# Length of a momentum-controlled turbulent jet flame

## Statement

A round fuel jet leaves a nozzle of diameter $d$ with velocity $U_0$ and density $\rho_0$ and burns in still air of density $\rho_a$. Let $Z$ be the mass fraction of material that came from the nozzle, and let $Z_{st}$ be its value in a stoichiometric mixture with air. Under the premises below, the mean flame ends on the axis at the distance

$$L=\frac{K\,d}{Z_{st}}\sqrt{\frac{\rho_0}{\rho_a}}\;S(E),\qquad S(E)=\frac{E-1}{\sqrt{2\,(E-1-\ln E)}} .$$

Here $K$ is the centreline decay constant of the nonreacting jet, and $E=\rho_a/\rho_{st}$ is the ratio of the air density to the density of the burnt stoichiometric mixture. The factor $S$ accounts for thermal expansion and tends to 1 as $E\to1$. The exit velocity does not appear in $L$.

For silane, $\mathrm{SiH_4}$, at mole fraction $X$ in nitrogen, burning to $\mathrm{SiO_2}$ and $\mathrm{H_2O}$ with two molecules of $\mathrm{O_2}$ per molecule of silane,

$$\frac{1}{Z_{st}}=1+\frac{2X M_a}{x_O M_0},\qquad M_0=XM_S+(1-X)M_N .$$

The molar masses $M_S$, $M_N$, $M_a$ and $M_0$ belong to silane, nitrogen, air and the supplied mixture. The mole fraction of oxygen in air is $x_O$.

## Premises and conventions

The coordinate $x$ runs along the axis from the nozzle plane, and $r$ is the distance from the axis. The symbols $u$, $v$ and $Z$ denote density-weighted means of axial velocity, radial velocity and mixture fraction; $\rho$ is the mean density.

1. **Flow.** The mean flow is steady and axisymmetric, the pressure is uniform, and the exit profiles are flat. Gravity is left out of the momentum balance. Streamwise turbulent and molecular fluxes are omitted.
2. **Mixing.** All species and heat mix with equal diffusivities. The mixture fraction has no chemical source, is unity in the supplied gas and vanishes in air.
3. **Chemistry.** The reaction is complete and fast, so the mean flame surface is taken as the surface $Z=Z_{st}$. The mean density is a function of the mean $Z$. Between air and the stoichiometric mixture the specific volume is linear in $Z$:

$$\frac{1}{\rho}=\frac{1}{\rho_a}\left[1+(E-1)\frac{Z}{Z_{st}}\right],\qquad 0\le Z\le Z_{st}.$$

4. **Similarity.** From the station where the centreline value $Z_c$ begins to fall below 1, the profiles are

$$u=U_c(x)\,e^{-\beta r^2/x^2},\qquad Z=Z_c(x)\,e^{-\beta r^2/x^2}.$$

The virtual origin lies in the nozzle plane. The constant $\beta$ is independent of $U_0$ and of heat release.

## Proof

### Step 1: two conserved fluxes

With the stated omissions, the balances of axial momentum and nozzle material are

$$\frac{\partial(\rho u^2)}{\partial x}+\frac1r\frac{\partial}{\partial r}\big[r(\rho uv+\tau)\big]=0,$$

$$\frac{\partial(\rho uZ)}{\partial x}+\frac1r\frac{\partial}{\partial r}\big[r(\rho vZ+j)\big]=0 .$$

The quantities $\tau$ and $j$ are the radial fluxes of momentum and nozzle material due to turbulence and molecular transport. Multiply each equation by $2\pi r$ and integrate over $r$ from 0 to infinity. The radial terms vanish on the axis because of the factor $r$. Far from the axis, $r\rho v$ stays finite while $u$ and $Z$ vanish, and $r\tau$ and $rj$ vanish as well. Both integrated streamwise fluxes are therefore independent of $x$ and keep their nozzle values:

$$\int_0^\infty \rho u^2\,2\pi r\,dr=\frac{\pi d^2}{4}\rho_0U_0^2,$$

$$\int_0^\infty \rho uZ\,2\pi r\,dr=\frac{\pi d^2}{4}\rho_0U_0 .$$

The second right-hand side uses $Z=1$ at the exit.

### Step 2: elimination of the velocity

Set $\eta=\beta r^2/x^2$, so that $2\pi r\,dr=(\pi x^2/\beta)\,d\eta$. The two flux equations become

$$\frac{\pi x^2}{\beta}U_c^2\int_0^\infty\rho\,e^{-2\eta}d\eta=\frac{\pi d^2}{4}\rho_0U_0^2,$$

$$\frac{\pi x^2}{\beta}U_cZ_c\int_0^\infty\rho\,e^{-2\eta}d\eta=\frac{\pi d^2}{4}\rho_0U_0 .$$

The same positive integral stands in both. Division of the first equation by the second gives

$$U_c=U_0Z_c .$$

Insert this in the second equation and cancel $\pi U_0$:

$$\frac{x^2}{\beta}\,Z_c^2\int_0^\infty\rho\,e^{-2\eta}d\eta=\frac{\rho_0d^2}{4}.$$

At fixed $x$, $Z=Z_ce^{-\eta}$ and $dZ=-Z\,d\eta$. Hence

$$Z_c^2\int_0^\infty\rho\,e^{-2\eta}d\eta=\int_0^{Z_c}\rho(Z)\,Z\,dZ\equiv G(Z_c),$$

and the decay law for a variable density is

$$G(Z_c)\,x^2=\frac{\beta\rho_0d^2}{4}.$$

Since $G'(Z_c)=\rho(Z_c)Z_c>0$, the function $G$ increases with $Z_c$. The centreline mixture fraction therefore decreases along the similarity region and passes each value once.

### Step 3: meaning of the decay constant

In a nonreacting jet whose density equals $\rho_a$ throughout the similarity region, $G=\rho_aZ_c^2/2$. The decay law then reads

$$Z_c=\sqrt{\frac{\beta}{2}}\;\frac{d}{x}\sqrt{\frac{\rho_0}{\rho_a}}
=K\,\frac dx\sqrt{\frac{\rho_0}{\rho_a}},\qquad K=\sqrt{\beta/2}.$$

This identifies $K$ and gives $\beta/2=K^2$.

### Step 4: position of the flame tip

Where $Z_c>Z_{st}$, the flame surface has the radius

$$r_f=x\sqrt{\frac{\ln(Z_c/Z_{st})}{\beta}} .$$

It closes on the axis when $Z_c=Z_{st}$. At that station every value of $Z$ lies between 0 and $Z_{st}$, so the density law of premise 3 covers the whole cross-section. With $q=E-1$ and $\zeta=Z/Z_{st}$,

$$G(Z_{st})=\rho_aZ_{st}^2\int_0^1\frac{\zeta\,d\zeta}{1+q\zeta}.$$

The integrand is $\dfrac1q\left(1-\dfrac1{1+q\zeta}\right)$, which integrates to

$$\int_0^1\frac{\zeta\,d\zeta}{1+q\zeta}=\frac1q-\frac{\ln(1+q)}{q^2}=\frac{q-\ln(1+q)}{q^2}.$$

Insert $x=L$, $\beta/2=K^2$ and this value in the decay law:

$$L^2\rho_aZ_{st}^2\,\frac{q-\ln(1+q)}{q^2}=\frac{K^2\rho_0d^2}{2}.$$

Solving for the positive root gives

$$L=\frac{Kd}{Z_{st}}\sqrt{\frac{\rho_0}{\rho_a}}\;\frac{q}{\sqrt{2[q-\ln(1+q)]}},$$

which is the stated length. For small $q$, $\ln(1+q)=q-q^2/2+O(q^3)$, so the last factor tends to 1. For $q>0$ the integral above is smaller than $1/2$ and decreases with $q$. Hence $S>1$, and $S$ increases with expansion.

### Step 5: stoichiometry of the diluted jet

One mole of supplied gas has mass $M_0$ per mole and contains $X$ moles of silane. The reaction requires $2X$ moles of oxygen, which are contained in $2X/x_O$ moles of air with mass $2XM_a/x_O$. The mass fraction of nozzle material in the mixture is therefore

$$Z_{st}=\frac{M_0}{M_0+2XM_a/x_O}.$$

Its reciprocal is the stated expression. If both gases are ideal and have the same temperature and pressure, $\rho_0/\rho_a=M_0/M_a$. This completes the proof.

## Consequences

**Silane mass fraction.** Let $Y_0=XM_S/M_0$ be the silane mass fraction in the supply. Before reaction, a mixture contains the silane mass fraction $Y=Y_0Z$. With $Y_{st}=Y_0Z_{st}$, the length becomes

$$L=Kd\,\frac{Y_0}{Y_{st}}\sqrt{\frac{\rho_0}{\rho_a}}\;S(E).$$

The factor $Y_0$ equals 1 for undiluted silane and must be retained for a diluted supply.

**Velocity and diameter.** At fixed $\rho_0$, $Z_{st}$, $K$ and $E$, a change of $U_0$ leaves $L$ unchanged, whereas a smaller nozzle shortens the flame in proportion to $d$. The centreline velocity at the tip is $U_0Z_{st}$ and does scale with $U_0$.

**Dilution.** Write $M_0/X=M_S-M_N+M_N/X$. This quantity decreases as $X$ rises, so $1/Z_{st}$ increases. Since $M_S>M_N$, $M_0$ also increases. At fixed $K$, $d$ and $E$, and at equal gas temperatures and pressures, dilution with nitrogen therefore shortens the flame.

## A bound for the buoyancy contribution

For a jet directed vertically upward, gravity adds momentum flux at the rate

$$\frac{dJ}{dx}=g\int_0^\infty(\rho_a-\rho)\,2\pi r\,dr
=\frac{\pi g x^2}{\beta}\int_0^{Z_c}\frac{\rho_a-\rho}{Z}\,dZ .$$

The bound evaluates this term on the solution found above. The part from $Z=0$ to $Z_{st}$ is

$$\rho_a\int_0^1\frac{q\,d\zeta}{1+q\zeta}=\rho_a\ln E .$$

For the fuel-rich part, add the premise that the density is nowhere below $\rho_a/E$. Then $\rho_a-\rho\le\rho_a(1-1/E)$. With $Z_c\le1$, the complete integral is at most $\rho_a\Lambda$, where

$$\Lambda=\ln E+\left(1-\frac1E\right)\ln\frac1{Z_{st}}.$$

Integration of $x^2$ over the similarity region up to the tip gives at most $L^3/3$. Division by the nozzle momentum flux $J_0=\pi d^2\rho_0U_0^2/4$, with $\beta/2=K^2$, yields

$$\frac{\Delta J}{J_0}\le B=\frac{2\Lambda}{3}\,\frac{\rho_a}{\rho_0}\,\frac{gL^3}{(KdU_0)^2}.$$

A small $B$ makes the omission of gravity consistent in the similarity region. Because $L$ is independent of $U_0$, $B$ varies as $U_0^{-2}$.

## Numerical illustration: silane at 20 percent in nitrogen

A model leak discharges vertically upward through a round opening of diameter 4 mm at 60 m/s. The supplied gas contains 20 mole percent silane, with nitrogen as the remainder. It has the same temperature and pressure as the surrounding air, and both gases are ideal. The air is assumed to contain 21 mole percent oxygen, with nitrogen as the remainder. The assumed decay constant is $K=$ 5, and the assumed expansion ratio is $E=$ 7. The density premises above complete the model.

The atomic masses are 1.008 amu for H, 14.007 amu for N, 15.999 amu for O and 28.085 amu for Si. They give mean molecular masses of 28.83 amu for the supply and 28.85 amu for air. The calculation then proceeds as follows.

| Quantity | Value |
|---|---:|
| Density ratio $\rho_0/\rho_a$ | 0.9994 |
| Silane mass fraction in the supply $Y_0$ | 0.223 |
| Stoichiometric mixture fraction $Z_{st}$ | 0.344 |
| Stoichiometric silane mass fraction $Y_{st}$ | 0.0767 |
| Length for $E=1$ | 58.1 mm |
| Expansion factor $S(E)$ | 2.11 |
| Flame length $L$ | 122 mm |
| Centreline velocity at the tip | 20.6 m/s |

For gravitational acceleration 9.81 m/s², the buoyancy bound is $B=$ 2.4 percent of the nozzle momentum flux. The model flame therefore meets the momentum-control premise to within this bound in its similarity region. Its length is **122 mm**, or 30.6 nozzle diameters.

The flame length with thermal expansion, $E=$ 7, is compared with the length for $E=1$ as the silane mole fraction $X$ varies, at fixed $d=$ 4 mm, $K=$ 5 and 21 mole percent oxygen in the air. Both lengths grow with $X$, so dilution with nitrogen shortens the flame in either case. Expansion lengthens it by the same factor, 2.11, at every $X$, and the gap in millimetres is therefore widest for undiluted silane.

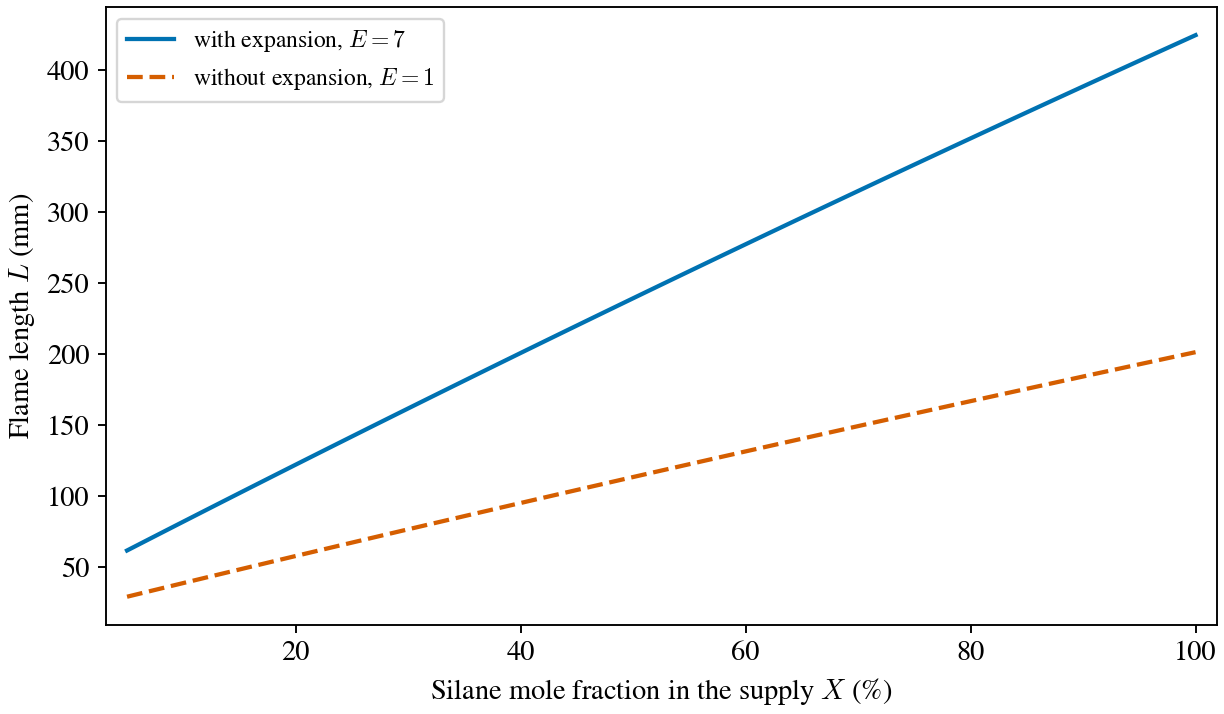

